# The carbon monoxide threshold in carbonyl deposition: an inverse problem

## 1. Model and data

A metal carbonyl deposits metal through the reaction

$$\mathrm{M}_m(\mathrm{CO})_n(\mathrm g)\rightleftharpoons m\,\mathrm M(\mathrm s)+n\,\mathrm{CO}(\mathrm g).\tag{1}$$

For $\mathrm{Re_2(CO)_{10}}$ over a hot rhenium film, $m=2$ and $n=10$. Write $P_{\mathrm p}$ for the partial pressure of the precursor and $P_{\mathrm{CO}}$ for that of carbon monoxide. The standard pressure $P^\circ$ is 100 kPa, and reaction quantities are per mole of precursor. The results below hold under four premises.

1. The gases are ideal, their pressures are those at the film surface, and gas and film share one temperature $T$.
2. The film is pure metal of unit activity, with a chemical potential independent of pressure.
3. Reaction (1) is the sole reaction, it is blocked in neither direction, and no carbonyl condenses.
4. The standard reaction enthalpy $\Delta H^\circ$ and entropy $\Delta S^\circ$ are constant over the temperature range used.

In each run, $T$ and $P_{\mathrm p}$ are held fixed while $P_{\mathrm{CO}}$ is raised until the film stops gaining mass and starts losing it. The CO pressure at that point is the threshold $P^*$. The following readings are made for this exercise and rounded as data are, so the parameters inferred from them belong to the model and are not properties of the real compound.

| $T$ (K) | $P^*$ (kPa) at $P_{\mathrm p}$ = 1 Pa | $P^*$ (kPa) at $P_{\mathrm p}$ = 100 Pa |
|---|---|---|
| 400 | 13.0 | 20.0 |
| 420 | 27.6 | 45.5 |
| 440 | 58.5 | 90.8 |

Each threshold has a relative standard error $\sigma_{\mathrm c}$ of 2 %, and each precursor pressure a relative standard error $\sigma_{\mathrm p}$ of 5 %. We treat these as independent Gaussian errors of the logarithms and propagate them to first order. The temperatures count as free of error until Section 8.

**The problem.** Check the pressure dependence against the stoichiometry, and infer $\Delta H^\circ$ and $\Delta S^\circ$ with their errors. Then decide whether metal can deposit at 430 K from 10 Pa of precursor in 60 kPa of CO. Answer each question marked **Predict** before reading on.

## 2. Why there is a threshold

> **Predict.** Which of the two coefficients, $m$ or $n$, appears as a power of a pressure in the condition for deposition?

Each gas has the chemical potential $\mu_j=\mu_j^\circ+RT\ln(P_j/P^\circ)$, where $R$ is the gas constant. The solid has $\mu_{\mathrm M}=\mu_{\mathrm M}^\circ$. The reaction Gibbs energy $\Delta G=m\mu_{\mathrm M}+n\mu_{\mathrm{CO}}-\mu_{\mathrm p}$ is therefore

$$\Delta G=\Delta G^\circ+RT\ln Q,\qquad Q=\frac{(P_{\mathrm{CO}}/P^\circ)^n}{P_{\mathrm p}/P^\circ}.\tag{2}$$

The coefficient $n$ is a power in $Q$, whereas $m$ enters through $\Delta G^\circ$. The equilibrium constant $K$ is the dimensionless value of $Q$ at which $\Delta G=0$:

$$\ln K=-\frac{\Delta G^\circ}{RT}=\frac{\Delta S^\circ}{R}-\frac{\Delta H^\circ}{RT}.\tag{3}$$

Hence $\Delta G=RT\ln(Q/K)$. Let $r$ be the net forward rate per unit area. By the second law, a reaction running at a nonzero rate produces entropy, so $-r\Delta G/T>0$. Net deposition, $r>0$, thus requires $Q<K$, which is

$$\boxed{P_{\mathrm{CO}}<P^*=P^\circ\left(K\,\frac{P_{\mathrm p}}{P^\circ}\right)^{1/n}.}\tag{4}$$

Above $P^*$ the allowed direction is the reverse one, in which CO converts metal back to carbonyl. The argument fixes the sign of $r$ and leaves its size open. By premise 3, the reversal recorded in the table occurs at $P^*$, so no rate constant is needed to interpret the readings.

> **Predict.** Written per rhenium atom, the reaction releases five CO molecules. Does the threshold then vary as the fifth root of the precursor pressure?

It does not. Halving the equation also halves the coefficient of the precursor, so $Q$ becomes $Q^{1/2}$ and $K$ becomes $K^{1/2}$. The inequality $Q^{1/2}<K^{1/2}$ is the same condition as before. At fixed temperature the threshold varies as the tenth root of $P_{\mathrm p}$. Doubling the precursor pressure raises it by 7.18 %, and doubling the threshold takes $2^{10}$ times the precursor pressure.

## 3. Reading the exponent from the data

Define $y=\ln(P^*/P^\circ)$ and $x=\ln(P_{\mathrm p}/P^\circ)$. The threshold in (4) becomes

$$y=s\,(x+\ln K),\qquad s=\frac1n.\tag{5}$$

> **Predict.** Which combination of readings gives $s$ without any knowledge of $K$?

The two readings in one row share a temperature, so $\ln K$ cancels from their difference. Let $D$ be the difference in $x$ between the two columns, here 4.61. Averaging over the three rows gives

$$\hat s=\frac{1}{3D}\sum_{\text{rows}}\left(y_{\text{high}}-y_{\text{low}}\right).$$

An error in the precursor pressure displaces the threshold by $s$ times that error on the logarithmic scale. Each $y$ therefore scatters about the model with variance $\sigma_y^2=\sigma_{\mathrm c}^2+s^2\sigma_{\mathrm p}^2$. The estimate contains six independent readings, each with a coefficient of size $1/(3D)$. Adding their variances, and using $|\mathrm dn/\mathrm ds|=1/s^2$, gives

$$\sigma_s=\sqrt{\frac23}\,\frac{\sigma_y}{D},\qquad \sigma_n=\frac{\sigma_s}{s^2}.\tag{6}$$

The data yield $\hat s$ = 0.0992 ± 0.0037, or $\hat n$ = 10.08 ± 0.37. This is within one standard error of 10 and more than two standard errors from both 9 and 11. We fix $n=10$ from here on.

## 4. One equilibrium constant from each reading

Solving (5) for $\ln K$ turns reading $i$ into the value

$$L_i=n\,y_i-x_i.\tag{7}$$

| $T$ (K) | $L$ from the low precursor pressure | $L$ from the high precursor pressure |
|---|---|---|
| 400 | -8.89 | -9.19 |
| 420 | -1.36 | -0.97 |
| 440 | 6.15 | 5.94 |

> **Predict.** The precursor pressure has the larger relative error. Does it also contribute more to the error of $\ln K$?

Equation (7) gives $\delta L=n\,\delta y-\delta x$, so

$$\sigma_L^2=n^2\sigma_{\mathrm c}^2+\sigma_{\mathrm p}^2.\tag{8}$$

The result is $\sigma_L$ = 0.206, and the CO reading supplies 94 % of the variance. The root that makes the threshold insensitive to $K$ becomes a tenth power when the relation is inverted, and it multiplies the relative error of the CO reading by ten.

## 5. Enthalpy and entropy

By (3), the six values $L_i$ should lie on a straight line against $1/T$.

> **Predict.** Where should the origin of the $1/T$ axis be placed so that the fitted height and slope have uncorrelated errors?

Place it at the mean of the data. Define $T_0$ by $1/T_0=\frac16\sum_i 1/T_i$ and set $u_i=T_0/T_i-1$, so that $\sum_i u_i=0$. These sums and those below run over all six readings. Equation (3) becomes

$$\ln K=A-Bu,\qquad \Delta H^\circ=RT_0B,\qquad \Delta S^\circ=R(A+B).\tag{9}$$

All $L_i$ have the same variance, so we minimise the unweighted sum $\sum_i(L_i-A+Bu_i)^2$. Because $\sum_i u_i=0$, the two conditions for a minimum separate:

$$A=\frac16\sum_i L_i,\qquad B=-\frac1U\sum_i u_iL_i,\qquad U=\sum_i u_i^2.\tag{10}$$

Here $T_0$ = 419.36 K and $U$ = 0.00909. The fit gives $A$ = -1.385 and $B$ = 158.3.

The residuals test the model through

$$\chi^2=\frac{1}{\sigma_L^2}\sum_i(L_i-A+Bu_i)^2.$$

For a correct linear model with Gaussian errors, six readings and two fitted parameters give a chi-square distribution with four degrees of freedom, whose mean is 4 and whose standard deviation is $\sqrt8$. The value found, 3.40, lies within one standard deviation of that mean. The readings are thus consistent with premise 4 at the stated precision.

## 6. How the errors reach the parameters

Both estimates in (10) are linear in the independent $L_i$. Their variances are $\sigma_L^2$ times the sums of the squared coefficients, and their covariance is $\sigma_L^2$ times the sum of the products of the coefficients:

$$\sigma_A^2=\frac{\sigma_L^2}{6},\qquad \sigma_B^2=\frac{\sigma_L^2}{U},\qquad \operatorname{cov}(A,B)=-\frac{\sigma_L^2}{6U}\sum_i u_i=0.\tag{11}$$

The zero covariance confirms the choice of origin. Equation (9) then gives

$$\sigma_H=\frac{RT_0\,\sigma_L}{\sqrt U},\qquad \sigma_S=R\,\sigma_L\sqrt{\frac16+\frac1U}.\tag{12}$$

The inferred parameters of the model are

- $\Delta H^\circ$ = 551.8 ± 7.5 kJ/mol,
- $\Delta S^\circ$ = 1304 ± 18 J/(mol K).

Since $\Delta H^\circ$ is positive, $K$ and the threshold both rise with temperature.

> **Predict.** Are the errors of the enthalpy and the entropy independent as well?

They are not, because both contain $B$. Their covariance is $R^2T_0\sigma_B^2$, and their correlation coefficient is

$$\rho=\frac{\sigma_B}{\sqrt{\sigma_A^2+\sigma_B^2}}=\frac{1}{\sqrt{1+U/6}}.\tag{13}$$

For these temperatures $\rho$ = 0.9992. An error $\delta B$ shifts $\Delta H^\circ$ by $RT_0\,\delta B$ and $\Delta S^\circ$ by $R\,\delta B$, and the two shifts cancel in $\Delta H^\circ-T_0\Delta S^\circ$. Spreading the temperatures more widely at fixed $T_0$ increases $U$, which reduces both errors in (12) and also their correlation.

## 7. Using the fit

At a chosen temperature, with $u=T_0/T-1$, equations (9) and (11) give the standard error of the fitted $\ln K$:

$$\sigma_{\ln K}(T)=\sigma_L\sqrt{\frac16+\frac{u^2}{U}}.\tag{14}$$

> **Predict.** Does the tenfold magnification of the CO error survive in a predicted threshold?

It is undone by the root in (4). For a specified precursor pressure, the relative error of the predicted threshold is $\sigma_{\ln K}/n$. At 430 K and 10 Pa of precursor, the threshold is 51.3 kPa with a relative error of 1.0 %.

The covariance is needed for this result. Treating the two errors in (12) as independent would give

$$\frac1n\sqrt{\left(\frac{\sigma_S}{R}\right)^2+\left(\frac{\sigma_H}{RT}\right)^2},$$

which is 30 %, or 30 times the correct value.

The proposed 60 kPa of CO exceeds the threshold by 16 standard errors on the logarithmic scale. Equation (2) gives $\Delta G$ = 5.6 kJ/mol, which is positive. **In the model, net deposition is forbidden at the proposed operating point.**

The plot below shows the threshold (4) against temperature, calculated from the fitted $K$ for precursor pressures of 1, 10 and 100 Pa, together with the six readings. Each tenfold increase in $P_{\mathrm p}$ raises the curve by a factor of only 1.26, and metal can deposit only below the curve for the precursor pressure in use. The proposed point, 60 kPa of CO at 430 K, lies above its own curve, that for 10 Pa, but below the curve for 100 Pa.

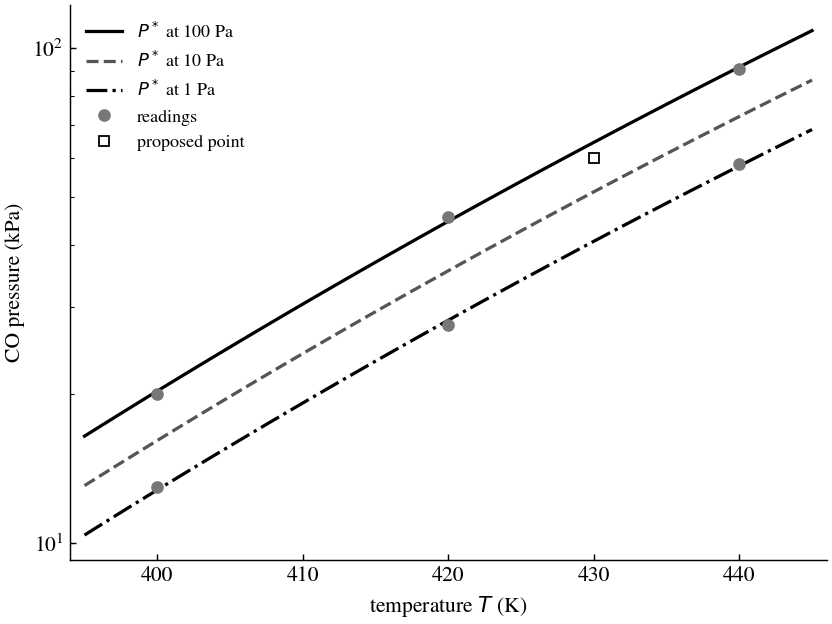

> **Predict.** With the CO pressure unchanged, how much more precursor, or how much more heat, would allow deposition?

Solving (4) for the precursor pressure gives

$$P_{\mathrm p}>P_{\mathrm p,\min}=\frac{P^\circ}{K}\left(\frac{P_{\mathrm{CO}}}{P^\circ}\right)^n.\tag{15}$$

The minimum is 48 Pa, or 4.8 times the proposed value. No root acts on $K$ here, so the relative error is the full $\sigma_{\ln K}$, which is 10 %.

Alternatively, keep both pressures and solve $\ln K=\ln Q$ for the temperature. With $\Delta H^\circ$ and $\Delta S^\circ-R\ln Q$ both positive, deposition requires

$$T>T_{\min}=\frac{\Delta H^\circ}{\Delta S^\circ-R\ln Q}.\tag{16}$$

At fixed $Q$, an error in the fitted $\ln K$ must be offset by a change in temperature, so $\delta\ln K+\Delta H^\circ\,\delta T/(RT^2)=0$. The standard error of $T_{\min}$ is therefore $RT_{\min}^2\,\sigma_{\ln K}(T_{\min})/\Delta H^\circ$. The result is $T_{\min}$ = 434.4 ± 0.3 K, a rise of 4.4 K.

## 8. Errors shared by all readings

A calibration error affects every run together, so it must be carried through (10) as a common shift.

> **Predict.** Suppose that every CO reading is too high by the factor $1+\varepsilon$. Which parameter changes, and would the residuals reveal it?

Every $L_i$ increases by $n\ln(1+\varepsilon)$. The constant is absorbed by $A$ and drops out of $B$ because $\sum_i u_i=0$. Thus

$$\delta(\Delta H^\circ)=0,\qquad \delta(\Delta S^\circ)=nR\ln(1+\varepsilon).\tag{17}$$

An assumed gauge error of 3 % raises the inferred entropy by 2.5 J/(mol K). The residuals and the exponent $\hat s$ are unchanged, so neither check reveals it.

> **Predict.** Suppose instead that every recorded temperature is too high by $\theta$. If the resulting shifts in enthalpy and entropy are smaller than their standard errors, is the predicted threshold safe?

Each reading now belongs to the true temperature $T_i-\theta$. To first order in $\theta$, equation (3) gives

$$\delta L_i=-\frac{\Delta H^\circ\theta}{RT_i^2}=-\frac{B\theta}{T_0}(1+u_i)^2.$$

Insert this into (10) and write $W=\sum_i u_i^3$:

$$\delta A=-\frac{B\theta}{T_0}\left(1+\frac U6\right),\qquad \delta B=\frac{B\theta}{T_0}\left(2+\frac WU\right).\tag{18}$$

By (9), the enthalpy shifts by $RT_0\,\delta B$ and the entropy by $R(\delta A+\delta B)$. For an assumed offset of 1 K these shifts are 2.6 kJ/mol and 3.1 J/(mol K), each smaller than its standard error from (12).

The threshold predicted for a true temperature $T_0$, however, depends on $A$ and not on $B$. Its logarithm shifts by $\delta A/n$, which lowers the prediction by about 3.8 %. The random error at that temperature is $\sigma_A/n$, or 0.84 %, so the bias is more than four times as large. Setting $|\delta A|<\sigma_A$ in (18) shows that the bias stays below the random error when

$$|\theta|<\frac{T_0\,\sigma_A}{B\,(1+U/6)},$$

which for these data requires a thermometer offset smaller than 0.22 K.